An emitter that misses the focus of its collimating lens

A polymer lens of index n = 1.53 is printed on a silicon edge coupler. Treat the coupler as a point emitter inside the polymer and use geometrical optics, with air of index 1 outside. Put the origin at the intended emitter position and the z axis along the wanted beam. A ray launched at angle t to the axis, in the x–z plane, meets the surface at distance r(t), and r(0) = f.

Step 1. Find the surface

A collimated beam needs equal optical paths from the emitter to a plane z = constant in air. Hence n r − r cos t = (n − 1) f, and

r(t) = f (n − 1)/(n − cos t).

This is an ellipse of eccentricity 1/n. Since r is largest at t = 0, the origin is the focus farther from the exit vertex.

The exit height is x = r sin t, with

dx/dt = f (n − 1)(n cos t − 1)/(n − cos t)².

At n cos t = 1 the surface runs parallel to the axis and the exit ray grazes it. The usable rays therefore have cos t > 1/n, here t < 49.2°.

Pause: which term assumes that the emitter sits at the focus?

It is n r, the path measured from the origin. Now drop that assumption and move the emitter sideways to x = s, with s much smaller than f.

Step 2. Change the path

Predict first: does a ray with t > 0 get a longer or shorter path when s > 0?

Shorter. The emitter has moved towards the surface point, and to first order the path changes by

ΔV = −n s sin t.

By Fermat's principle, the accompanying shift of the surface crossing adds nothing at this order.

Step 3. Turn path into tilt

In air, the x-slope of the optical path equals sin θ, where θ is the exit angle from the z axis, positive towards +x. For small θ,

θ = d(ΔV)/dx = −n s cos t/(dx/dt).

Inserting dx/dt gives the first correction:

θ(t) = −(n s/f) G(t),
G(t) = cos t (n − cos t)²/[(n − 1)(n cos t − 1)].

Predict: if G were constant, what would the beam do?

It would tilt as a whole and stay collimated. But for small t,

G(t) ≈ 1 + 3t²/[2(n − 1)],

so the outer rays tilt more than the central one. G is even in t, so both edges lean the same way. This is coma.

Step 4. Put in the lens

Take an assumed f = 100 µm, an assumed printing offset s = 1 µm and an assumed edge ray at t = 30°.

Central tilt: |θ(0)| = 15.3 mrad
Edge tilt: |θ(t)| = 33.9 mrad
Difference: 18.6 mrad

Snell's law applied to the edge ray at t > 0, without expanding in s, gives 35.5 mrad.

Last question: can turning the whole assembly restore collimation?

No. Turning it can cancel the central tilt, but the difference between edge and centre remains. In this model that remainder is larger than the central tilt itself.

The launch angle t runs from −30° to 30° in the plot of |θ|, with n = 1.53, f = 100 µm and s = 1 µm held fixed. Both edges rise above the horizontal line that marks the central tilt, and this excess is what turning the assembly cannot remove. The first-order curve is symmetric, whereas Snell's law without expansion gives a slightly larger tilt at the right edge than at the left.

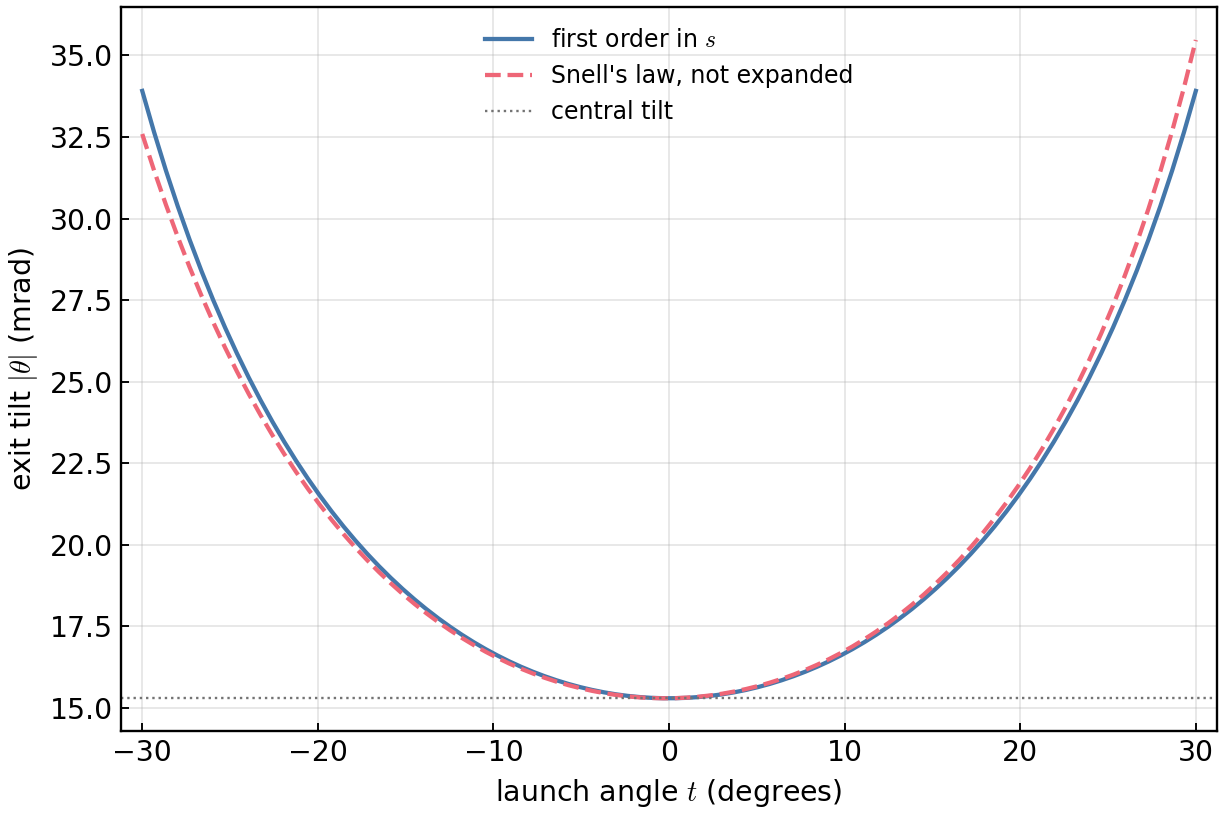

